\section*{Pinhole-controlled clearing of a capped silicon deposit}

A silicon deposit lies under a cap that the cleaning gas does not attack. The gas enters through pinholes in the cap and removes the deposit sideways, so that a cavity grows under each pinhole. We seek the fraction $X(t)$ of the deposit that is gone at time $t$, and the time $t_{1/2}$ at which half of it is gone.

\subsection*{Premises and conventions}

\begin{description}
\item[P1. Layers.] The deposit is a flat, uniform layer of thickness $h$ that extends over the whole plane. It lies between an inert substrate and an inert cap. The cap stays in place when it is undercut and passes no gas except at its pinholes.
\item[P2. Pinholes.] The pinholes are points with mean areal density $c$. They are random in the following sense: $N=cA$ points are placed independently and uniformly in an area $A$, and $A$ then tends to infinity at fixed $c$.
\item[P3. Start.] The gas reaches the deposit through every pinhole at $t=0$. No pinhole opens or closes afterwards.
\item[P4. Thin deposit.] At each position in the plane the deposit is either present through its whole thickness or gone. The boundary of a cavity, called the front, is therefore a vertical wall.
\item[P5. Constant speed.] Every part of the front recedes along its normal at the same speed $u$, independent of direction, position, time and cavity size. In a short interval $\Delta t$ the cleared region thus gains the points that lie within a distance $u\,\Delta t$ of it.
\end{description}

Angle brackets denote the average over arrangements of the pinholes. The removed fraction $X$ is defined as such an average, and $S=1-X$ is the remaining fraction. By P1 and P4, fractions of area and fractions of volume are equal. The symbol $\ln$ denotes the natural logarithm.

\subsection*{Step 1. One pinhole, and a first attempt at many}

\paragraph{Predict.} How does the area cleared by a single pinhole grow with time? Can you obtain $X$ by multiplying this area by $c$?

\paragraph{Answer.} By P3 the cavity starts as a point at $t=0$. By P5 its edge moves outward at the same speed in every direction, so the cavity is a disc. Its radius $r$ and area $b$ are
\begin{equation}
r=ut,\qquad b=\pi u^2t^2 .
\label{eq:disc}
\end{equation}
There are $c$ pinholes per unit area. The sum of their disc areas per unit area of deposit, which we call the extended fraction, is
\begin{equation}
X_{\mathrm e}=cb=\pi c u^2t^2 .
\label{eq:ext}
\end{equation}
This quantity exceeds 1 once $t>1/(u\sqrt{\pi c})$, so it cannot be the removed fraction. A point that lies in two discs is counted twice in $X_{\mathrm e}$, although its silicon is removed once. We need a way of counting that includes each point once.

\subsection*{Step 2. The fate of one point}

\paragraph{Predict.} Fix a point $\mathbf x$ of the deposit. Which feature of the pinhole arrangement decides when it is cleared? Can the merging of two cavities bring a front to it sooner?

\paragraph{Answer.} Let $d(\mathbf x)$ be the distance from $\mathbf x$ to the nearest pinhole. We show that the cleared region at time $t$ is the set of points with $d\le ut$. At $t=0$ this set consists of the pinholes themselves, in agreement with P3. Suppose that the statement holds at time $t$, and advance the time by $\Delta t$.

A newly cleared point lies within $u\,\Delta t$ of a point that was already cleared, and that point lies within $ut$ of a pinhole. By the triangle inequality the new point has $d\le u(t+\Delta t)$.

Conversely, take a point with $ut<d\le u(t+\Delta t)$ and follow the straight line from it to its nearest pinhole. The line enters the cleared region after a length $d-ut$, which is at most $u\,\Delta t$. By P5 the point is cleared during the interval.

The statement therefore passes from $t$ to $t+\Delta t$, whether or not cavities have merged. The cleared region is the union of the discs of Eq.~\eqref{eq:disc}, and the point $\mathbf x$ is cleared at the time
\begin{equation}
t_{\mathrm c}(\mathbf x)=\frac{d(\mathbf x)}{u}.
\label{eq:tc}
\end{equation}
Now centre the disc on $\mathbf x$ instead of on a pinhole. The deposit at $\mathbf x$ remains at time $t$ if the disc of radius $ut$ around $\mathbf x$ contains no pinhole, and it is gone if that disc contains one or more. The problem of many overlapping cavities has become the problem of one empty disc.

\subsection*{Step 3. The probability of an empty region}

\paragraph{Predict.} A region of area $b$ contains $cb$ pinholes on average. What is the probability that it contains none? Start with one pinhole placed in the area $A$.

\paragraph{Answer.} Let the region lie inside $A$. By the uniform placement in P2, one pinhole misses it with probability $1-b/A$. By independence, all $N=cA$ pinholes miss it with probability $(1-b/A)^{cA}$. For $b<A$ the logarithm of this probability has the expansion
\begin{equation}
cA\ln\left(1-\frac{b}{A}\right)=-cb-\frac{cb^2}{2A}-\frac{cb^3}{3A^2}-\cdots .
\end{equation}
Every term after the first vanishes as $A\to\infty$. The probability that the region is empty is therefore
\begin{equation}
P_0(b)=e^{-cb}.
\label{eq:void}
\end{equation}
It depends on the area of the region and is independent of its shape.

The same argument gives the probability of finding $k$ pinholes. We choose which $k$ of the $N$ pinholes fall inside and require the others to fall outside:
\begin{equation}
P_k(b)=\lim_{A\to\infty}\binom{N}{k}\left(\frac{b}{A}\right)^{k}\left(1-\frac{b}{A}\right)^{N-k}
=\frac{(cb)^k}{k!}\,e^{-cb}.
\label{eq:poisson}
\end{equation}
Here $N(N-1)\cdots(N-k+1)/A^k$ tends to $c^k$, and $(1-b/A)^{-k}$ tends to 1. Equation~\eqref{eq:poisson} is the Poisson distribution with mean $cb$.

Two regions that do not overlap, with areas $b_1$ and $b_2$, are both empty when their union is empty. By Eq.~\eqref{eq:void} this has the probability
\begin{equation}
P_0(b_1+b_2)=P_0(b_1)\,P_0(b_2).
\label{eq:indep}
\end{equation}
The emptiness of one region is thus independent of the emptiness of the other.

\subsection*{Step 4. From a probability to the removed fraction}

\paragraph{Predict.} Steps 2 and 3 concern a single point. Why should the probability that one point survives equal the fraction of the area that survives? Write down $X(t)$ before reading on.

\paragraph{Answer.} Define $J(\mathbf x,t)$ to be 1 where the deposit remains and 0 where it is gone. The average of a quantity that takes the values 1 and 0 is the probability of the value 1. By Step 2 and Eq.~\eqref{eq:void}, with $b=\pi u^2t^2$,
\begin{equation}
\langle J(\mathbf x,t)\rangle=e^{-\pi c u^2t^2},
\label{eq:meanJ}
\end{equation}
which is the same at every $\mathbf x$. Choose a window on the deposit, and let $W$ denote both the window and its area. For one arrangement of pinholes, the fraction removed within the window is
\begin{equation}
X_W=1-\frac{1}{W}\int_W J(\mathbf x,t)\,d^2x .
\label{eq:window}
\end{equation}
Averaging is linear, so the average can be taken under the integral, whatever the correlations between neighbouring points. The integrand then becomes the constant of Eq.~\eqref{eq:meanJ}, and the integration supplies a factor $W$ that cancels the denominator. With $X=\langle X_W\rangle$ we obtain the clearing law
\begin{equation}
\boxed{X(t)=1-\exp\left(-\pi c u^2t^2\right)}
\label{eq:law}
\end{equation}

We can now identify what the first attempt miscounted. The number $k$ of discs that cover a point has the distribution of Eq.~\eqref{eq:poisson} with mean $X_{\mathrm e}$, so that
\begin{equation}
X_{\mathrm e}=\sum_{k=1}^{\infty}kP_k,\qquad
X=\sum_{k=1}^{\infty}P_k=X_{\mathrm e}-\frac{X_{\mathrm e}^2}{2}+\cdots .
\end{equation}
The first sum counts a point once for each disc that covers it, and the second counts it once altogether. They agree to first order in $X_{\mathrm e}$, so the removed fraction starts as $\pi c u^2t^2$. At long times the second sum tends to 1.

\subsection*{Step 5. The half-clear time}

\paragraph{Predict.} By what factor does the half-clear time change if the pinhole density is multiplied by 4? What fraction remains after twice the half-clear time?

\paragraph{Answer.} Let $t_X$ be the time at which a chosen fraction $X$, with $0\le X<1$, has been removed. Equation~\eqref{eq:law} gives $\exp(-\pi c u^2t_X^2)=1-X$. Taking the logarithm gives $\pi c u^2t_X^2=-\ln(1-X)$, and the non-negative root is
\begin{equation}
t_X=\frac{1}{u}\sqrt{\frac{-\ln(1-X)}{\pi c}} .
\label{eq:tX}
\end{equation}
For $X=1/2$ the numerator under the root is $\ln 2$, and
\begin{equation}
\boxed{t_{1/2}=\frac{1}{u}\sqrt{\frac{\ln 2}{\pi c}}}
\label{eq:half}
\end{equation}
The distance that each front has travelled by then is
\begin{equation}
r_{1/2}=u\,t_{1/2}=\sqrt{\frac{\ln 2}{\pi c}}=\frac{0.470}{\sqrt c}.
\label{eq:rhalf}
\end{equation}
By Eq.~\eqref{eq:tc}, this is the median distance from a point of the deposit to its nearest pinhole. Multiplying $c$ by 4 halves this distance and therefore halves $t_{1/2}$. Doubling $u$ has the same effect on the time.

Substituting $\pi c u^2=\ln 2/t_{1/2}^2$ into Eq.~\eqref{eq:law} gives
\begin{equation}
S(t)=2^{-(t/t_{1/2})^2}.
\label{eq:scaled}
\end{equation}
After twice the half-clear time the remaining fraction is $2^{-4}=1/16$. Taking the logarithm twice gives, for $t>0$,
\begin{equation}
\ln(-\ln S)=2\ln\frac{t}{t_{1/2}}+\ln(\ln 2),
\end{equation}
which is a straight line of slope 2 against the logarithm of time.

The parameters $c$ and $u$ enter the clearing law through the product $cu^2$. The pairs $(c,u)$ and $(4c,u/2)$ give the same curve, so a clearing curve cannot determine them separately. If the radius of an isolated cavity at a known time is also given, Eq.~\eqref{eq:disc} fixes $u$ and Eq.~\eqref{eq:half} then fixes $c$.

The mean clearing time of a point follows from the same law. Since $J$ equals 1 before $t_{\mathrm c}$ and 0 afterwards, its integral over time is $t_{\mathrm c}$. Averaging and using the Gaussian integral gives
\begin{equation}
\langle t_{\mathrm c}\rangle=\int_0^\infty e^{-\pi c u^2t^2}\,dt=\frac{1}{2u\sqrt c}.
\label{eq:mean}
\end{equation}

\subsection*{Step 6. One sample instead of an average}

\paragraph{Predict.} A given cap has one fixed arrangement of pinholes. How far apart must two points be for their fates at time $t$ to be independent? What does this imply for the scatter of $X_W$ about $X$?

\paragraph{Answer.} Write $J$ and $J'$ for the values at $\mathbf x$ and $\mathbf x'$. Subtract the mean from Eq.~\eqref{eq:window}, square the result and average it. This gives the variance
\begin{equation}
\sigma_W^2=\frac{1}{W^2}\int_W\int_W\left(\langle JJ'\rangle-S^2\right)d^2x\,d^2x' .
\end{equation}
If the points are more than $2ut$ apart, the discs of radius $ut$ around them do not overlap. Equation~\eqref{eq:indep} then gives $\langle JJ'\rangle=S^2$, and the integrand is zero.

For closer points we use $JJ'\le J$, which gives $\langle JJ'\rangle\le S$. The integrand is then at most $S-S^2=X(1-X)$. For each $\mathbf x$, these closer points occupy an area of at most $\pi(2ut)^2$, and the remaining integration over $\mathbf x$ supplies a factor $W$. Hence
\begin{equation}
\sigma_W^2\le\frac{4\pi u^2t^2}{W}\,X(1-X).
\end{equation}
At the half-clear time $X(1-X)=1/4$ and $\pi u^2t^2=\ln 2/c$, so
\begin{equation}
\sigma_W(t_{1/2})\le\sqrt{\frac{\ln 2}{cW}} .
\label{eq:scatter}
\end{equation}
The product $cW$ is the mean number of pinholes in the window. As this number grows, the scatter tends to zero, and the removed fraction of a single sample converges in mean square to that of Eq.~\eqref{eq:law}.

\subsection*{Step 7. The removal rate}

\paragraph{Predict.} The front speed is constant. Is the removal rate constant too? If it has a maximum, does the maximum come before or after $t_{1/2}$?

\paragraph{Answer.} Differentiating Eq.~\eqref{eq:law} gives
\begin{equation}
\frac{dX}{dt}=2\pi c u^2t\,e^{-\pi c u^2t^2}.
\label{eq:rate}
\end{equation}
We can derive this a second way by measuring the front. Each pinhole is surrounded by a circle of length $2\pi ut$. A point of that circle belongs to the front if no other pinhole lies within $ut$ of it. The other $N-1$ pinholes are placed independently, so this has the probability $(1-b/A)^{N-1}$, which tends to $e^{-cb}$. The mean length of front per unit area is therefore
\begin{equation}
L(t)=2\pi c u t\,e^{-\pi c u^2t^2}.
\label{eq:front}
\end{equation}
In a time $dt$ this front sweeps a fraction $Lu\,dt$ of the area. Thus $dX/dt=uL$, in agreement with Eq.~\eqref{eq:rate}. The factor $t$ describes the lengthening of the circles, and the exponential describes the loss of front where cavities merge.

To locate the maximum, differentiate again:
\begin{equation}
\frac{d^2X}{dt^2}=2\pi c u^2\left(1-2\pi c u^2t^2\right)e^{-\pi c u^2t^2}.
\end{equation}
The bracket changes from positive to negative once, at the time $t_{\mathrm p}$ for which $\pi c u^2t_{\mathrm p}^2=1/2$. The peak time and the peak rate are
\begin{equation}
t_{\mathrm p}=\frac{1}{u\sqrt{2\pi c}},\qquad
\left.\frac{dX}{dt}\right|_{t_{\mathrm p}}=u\sqrt{2\pi c}\;e^{-1/2}.
\label{eq:peak}
\end{equation}
The ratio $t_{\mathrm p}/t_{1/2}$ is $1/\sqrt{2\ln 2}=0.849$, so the peak comes before the half-clear time. The fraction removed at the peak is $1-e^{-1/2}=0.393$, whatever the values of $c$ and $u$. The rate starts from zero although every pinhole is active from $t=0$, because the front starts with zero length.

\subsection*{Step 8. How small a pinhole, how thin a deposit?}

\paragraph{Predict.} P2 treats the pinholes as points, and P4 treats the deposit as thin. With which length should a pinhole radius and the thickness be compared? Does each shift the half-clear time at first order or at second order?

\paragraph{Answer.} We relax the two premises one at a time. First keep P4, and let each pinhole be a disc of radius $a$ with its centre placed according to P2. Count the deposit directly under it as cleared at $t=0$. The cavity radius is then $a+ut$, and Steps 2 to 4 give
\begin{equation}
X^{(a)}(t)=1-e^{-\pi c(a+ut)^2}.
\end{equation}
Half of the deposit is gone when $a+ut=r_{1/2}$. For $a<r_{1/2}$ it follows that
\begin{equation}
t_{1/2}^{(a)}=t_{1/2}\left(1-\frac{a}{r_{1/2}}\right).
\label{eq:radius}
\end{equation}
The pinhole radius shortens the time at first order in $a/r_{1/2}$.

Next return to point pinholes and drop P4. Let each cavity grow at speed $u$ in all three dimensions from its pinhole at the top of the deposit. A straight line between two points of the layer stays within the layer, so Step 2 holds with distances measured in three dimensions. A point at depth $z\le ut$ remains if no pinhole lies within the lateral distance $\sqrt{u^2t^2-z^2}$. By Eq.~\eqref{eq:void} this has the probability $\exp[-\pi c(u^2t^2-z^2)]$.

For $ut\ge h$ this expression applies at every depth. Averaging over the depth, with $z=hs$, gives the remaining volume fraction
\begin{equation}
1-X^{(h)}(t)=G\,e^{-\pi c u^2t^2},\qquad
G=\int_0^1 e^{\pi c h^2s^2}\,ds .
\label{eq:thick}
\end{equation}
Setting this equal to $1/2$ gives $\pi c u^2t^2=\ln 2+\ln G$, and therefore
\begin{equation}
t_{1/2}^{(h)}=t_{1/2}\sqrt{1+\frac{\ln G}{\ln 2}} .
\label{eq:thickhalf}
\end{equation}
The integrand of $G$ lies between 1 and $e^{\pi c h^2}$, so $0<\ln G<\pi c h^2$. The new half-clear time is thus later than $t_{1/2}$, and it satisfies the condition $ut\ge h$ whenever $h\le r_{1/2}$. By Eq.~\eqref{eq:rhalf}, $\pi c h^2/\ln 2=h^2/r_{1/2}^2$. With the inequality $\sqrt{1+y}\le 1+y/2$ for $y\ge0$, we obtain
\begin{equation}
0<\frac{t_{1/2}^{(h)}}{t_{1/2}}-1<\frac{h^2}{2r_{1/2}^2}\qquad(h\le r_{1/2}).
\label{eq:thickbound}
\end{equation}
The thickness lengthens the time at second order in $h/r_{1/2}$. For the half-clear time, a small pinhole therefore means $a\ll r_{1/2}$, and a thin deposit means $h\ll r_{1/2}$.

\subsection*{Step 9. Front speed and gas demand in fluorine}

To connect $u$ with the gas we add two premises.

\begin{description}
\item[P6. Reaction.] The deposit contains $n$ silicon atoms per unit volume and is removed by the overall reaction $\mathrm{Si}+2\,\mathrm{F_2}\to\mathrm{SiF_4}$. A fixed fraction $\gamma$ of the $\mathrm{F_2}$ molecules that strike the front is consumed. The product leaves as a gas without hindering the reaction.
\item[P7. Supply.] At every part of the front and at all times, $\mathrm{F_2}$ is an ideal gas with partial pressure $p$, temperature $T$ and a Maxwell distribution of velocities. Its molecular mass is $m$.
\end{description}

\paragraph{Predict.} How does $t_{1/2}$ depend on $p$? Does the total amount of fluorine consumed depend on the pinhole density?

\paragraph{Answer.} The number density of the gas is $p/(k_{\mathrm B}T)$, where $k_{\mathrm B}$ is the Boltzmann constant. Let $v$ be the velocity component towards the front. Weighting its distribution by $v$ and integrating over the approaching molecules gives the incident flux
\begin{equation}
\Phi=\frac{p}{k_{\mathrm B}T}\int_0^\infty v\sqrt{\frac{m}{2\pi k_{\mathrm B}T}}\;e^{-mv^2/(2k_{\mathrm B}T)}\,dv
=\frac{p}{\sqrt{2\pi m k_{\mathrm B}T}} .
\label{eq:flux}
\end{equation}
Two molecules are consumed for each silicon atom, so $\gamma\Phi/2$ atoms leave a unit area of the front per unit time. A wall that recedes at speed $u$ loses $nu$ atoms per unit area and time. Equating the two gives
\begin{equation}
u=\frac{\gamma\Phi}{2n}.
\label{eq:speed}
\end{equation}
This speed is constant, as P5 requires. At fixed $T$, $\gamma$, $n$ and $c$, the speed is proportional to $p$, and $t_{1/2}$ is proportional to $1/p$.

The window initially holds $nhW$ silicon atoms. Each removed atom yields one $\mathrm{SiF_4}$ molecule, so the mean rate at which these molecules are produced is
\begin{equation}
Q(t)=nhW\,\frac{dX}{dt}.
\label{eq:Q}
\end{equation}
Fluorine is consumed at the rate $2Q$. As a check, the front has the area $hLW$ and consumes $\gamma\Phi\,hLW=2nu\,hLW$ molecules per unit time, which equals $2Q$ because $dX/dt=uL$. Since $X$ rises from 0 to 1, the total consumption is $2nhW$ molecules. This total is independent of $c$, whereas the peak of $Q$ is proportional to $\sqrt c$ by Eq.~\eqref{eq:peak}.

The clearing law \eqref{eq:law} and the half-clear time \eqref{eq:half} hold under P1 to P5. Equations~\eqref{eq:speed} and \eqref{eq:Q} require P6 and P7 in addition.

\subsection*{Numerical illustration: native oxide over polysilicon in $\mathrm{F_2}$}

Take a model system that obeys P1 to P7, in which the inert cap stands for a native oxide and the deposit for polysilicon on a chamber surface. The given conditions are a thickness $h=50$~nm, a window of area $W=1000~\mathrm{cm^2}$, and $\mathrm{F_2}$ of molecular mass $m=38$~amu at $p=1000$~Pa and $T=400$~K.

We assume a pinhole density $c=1 \times 10^{8}~\mathrm{cm^{-2}}$, a silicon density $n=5 \times 10^{22}~\mathrm{cm^{-3}}$ and a reaction probability $\gamma=1 \times 10^{-5}$. These are round parameters of the model, and the results below belong to the model rather than to a real oxide or polysilicon film.

\paragraph{Predict.} Without its cap, the layer would recede from above at the same speed $u$ and be half gone at $h/(2u)$. Which ratio of lengths gives the factor by which the cap delays half clearing?

\paragraph{Answer.} Equations~\eqref{eq:flux} and \eqref{eq:speed} give
\begin{equation}
\Phi=2.14 \times 10^{21}~\mathrm{cm^{-2}\,s^{-1}},\qquad u=2.14~\mathrm{nm\,s^{-1}} .
\end{equation}
Equations~\eqref{eq:rhalf} and \eqref{eq:half} then give
\begin{equation}
r_{1/2}=470~\mathrm{nm},\qquad t_{1/2}=220~\mathrm{s}.
\end{equation}
The bare layer would be half gone after $11.7$~s. The delay factor is $2r_{1/2}/h=18.8$, from which the speed cancels. Equations~\eqref{eq:ext} and \eqref{eq:tX} give the course of the clearing:

\begin{center}
\begin{tabular}{cccc}
\hline
$X$ & $X_{\mathrm e}$ & $ut_X$ (nm) & $t_X$ (s)\\
\hline
$0.1$ & $0.105$ & $183$ & $85.7$\\
$0.5$ & $0.693$ & $470$ & $220$\\
$0.9$ & $2.30$ & $856$ & $401$\\
$0.99$ & $4.61$ & $1210$ & $567$\\
\hline
\end{tabular}
\end{center}

Reaching the fraction in the last row takes $2.58$ times the half-clear time. The mean clearing time of a point, from Eq.~\eqref{eq:mean}, is $234$~s.

How does the pinhole density change the course of the clearing? The figure shows $X(t)$ from Eq.~\eqref{eq:law} at the fixed speed $u=2.14~\mathrm{nm\,s^{-1}}$ for the assumed density $c=1 \times 10^{8}~\mathrm{cm^{-2}}$ and for $4c$ and $c/4$. Every curve starts as $t^2$ and flattens as the cavities merge, and each fourfold drop in density only stretches the time by a factor of 2, so that half of the deposit is gone after $110$, $220$ and $440$~s.

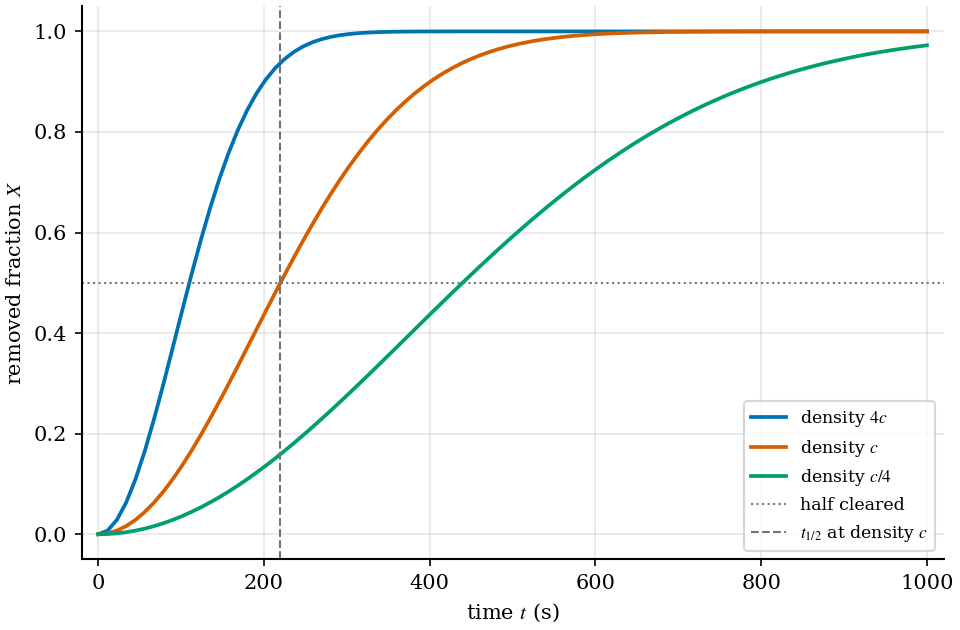

By Eqs.~\eqref{eq:peak} and \eqref{eq:Q}, the production of $\mathrm{SiF_4}$ peaks at $t_{\mathrm p}=187$~s with $8.12 \times 10^{17}$ molecules per second. At that moment $1.62 \times 10^{18}$ molecules of $\mathrm{F_2}$ are consumed per second. Clearing the whole window consumes $5.0 \times 10^{20}$ molecules of $\mathrm{F_2}$.

The window contains on average $1.0 \times 10^{11}$ pinholes. The bound \eqref{eq:scatter} on the standard deviation of its removed fraction at $t_{1/2}$ is therefore $2.6 \times 10^{-6}$.

For an assumed pinhole radius $a=10$~nm, Eq.~\eqref{eq:radius} shortens the half-clear time by $2.1$\,\%. The thickness satisfies $h<r_{1/2}$, so Eq.~\eqref{eq:thickhalf} applies. With point pinholes it lengthens the half-clear time of $220$~s by $0.19$\,\%, which lies below the bound of $0.57$\,\% set by Eq.~\eqref{eq:thickbound}.